When an electron in a semiconductor drops into a hole and emits light, the photon carries away almost no momentum, so the momenta of electron and hole must cancel. The figure shows what this rule selects in a model: a dilute gas of electrons and holes at 300 K, with simple parabolic bands and the same recombination rate for every pair that obeys the rule. In panel (b), read both solid curves at three energies, each twice the one before.

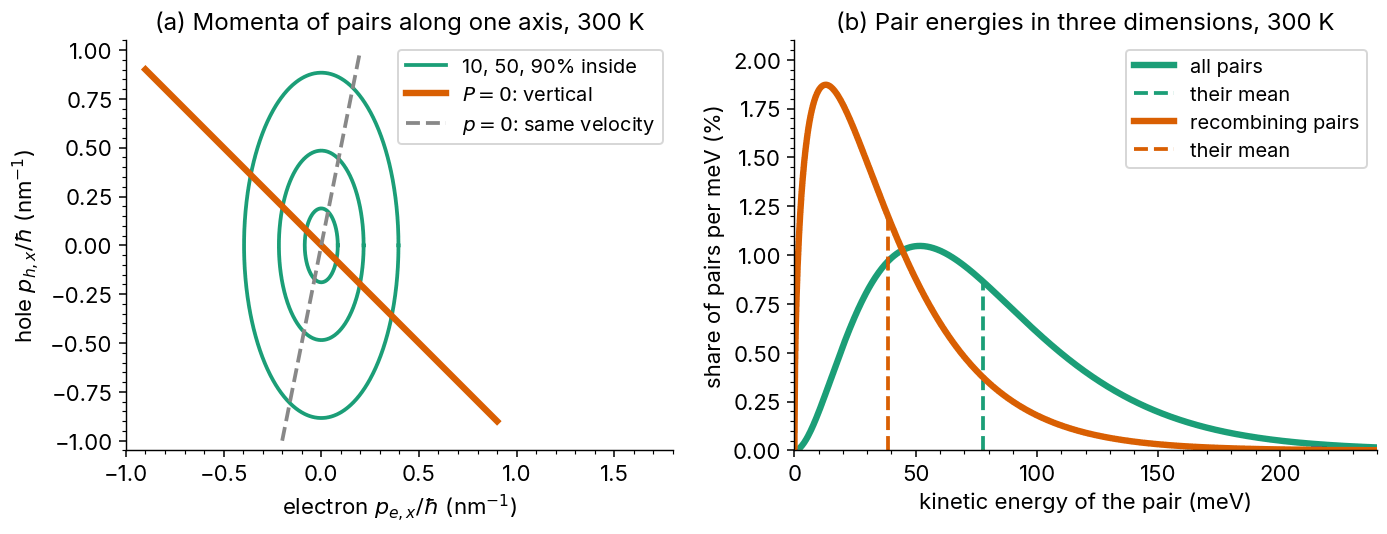

Heights can be read to about 0.02 % per meV:

| Pair energy (meV) | Recombining, orange | All, teal | Orange ÷ teal |
|---:|---:|---:|---:|
| 25 | 1.63 | 0.69 | 2.4 |
| 50 | 0.88 | 1.05 | 0.84 |
| 100 | 0.18 | 0.60 | 0.30 |

The curves rise and fall differently, yet the last column is regular. Doubling the energy divides it by 2.9, then by 2.8. Within reading error, both match $2^{3/2}\approx2.83$, so the ratio falls as energy$^{-3/2}$.

The exponential thermal factor is the same in both curves and cancels in the ratio. What remains is a count of possible motions. With $n$ free momentum components, the number of states near energy $\varepsilon$ grows as $\varepsilon^{n/2-1}$. Each component removed therefore costs a factor $\varepsilon^{1/2}$, and the table says that three are gone.

Panel (a) shows how one of them goes. Along one axis, a pair can lie anywhere in the plane, which takes two numbers. A recombining pair must lie on the orange line, which takes one. Over three axes, six components become three.

Now read the feet of the dashed lines in (b). Divide the teal value by six and the orange value by three: the results agree. This is the mean thermal energy per component, $\tfrac12k_BT$, where $k_B$ is Boltzmann's constant and $T$ the temperature. With half the components, recombining pairs carry away on average half the mean kinetic energy of all pairs, and if the gas is isolated, those left behind get hotter.